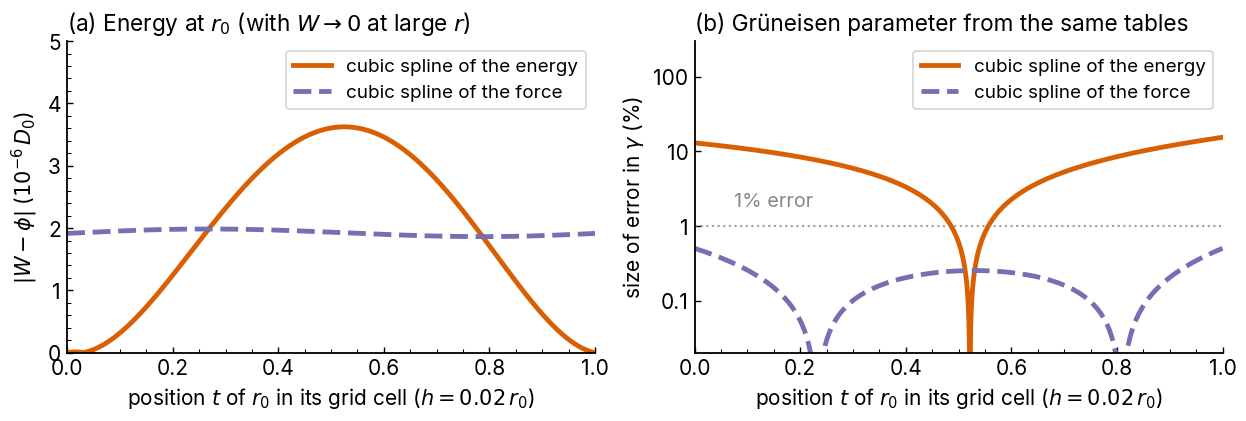

**Exercise.** A model fcc crystal has a Morse pair potential $\phi$ with well depth $D_0$ and bond length $r_0$. You can tabulate either its energy or its force; $W$ is the interpolated potential. The Grüneisen parameter $\gamma=-d\langle\ln\omega\rangle/d\ln V$, averaged over the vibrations, is computed from derivatives of $W$ at the bond length. Choose a table for each job:

1. The most accurate energy at $r_0$, with the grid placed as you like.
2. $\gamma$ within 1%, wherever $r_0$ falls in its cell.
3. Both quantities from one table, with $\gamma$ within 1% and the smallest energy error. How much does the choice matter if $r_0$ must sit at mid-cell?

**Solution.**

1. Energy table, with $r_0$ on a knot: the solid curve in (a) reaches zero there, because the spline passes through the stored energies.

2. Force table: in (b), only the dashed curve stays below the dotted line throughout.

3. Force table. The energy table meets the 1% limit only for $t\approx0.49$–$0.56$, at the crest of its energy error. At mid-cell the errors are about $3.6$ and $1.9\times10^{-6}D_0$, so the force table roughly halves the error.

The coincidence has a cause. $\gamma$ depends on $W'''$, and the energy error is a nearly symmetric hump between knots. The third derivative of a symmetric hump vanishes at its centre, where the hump itself is highest.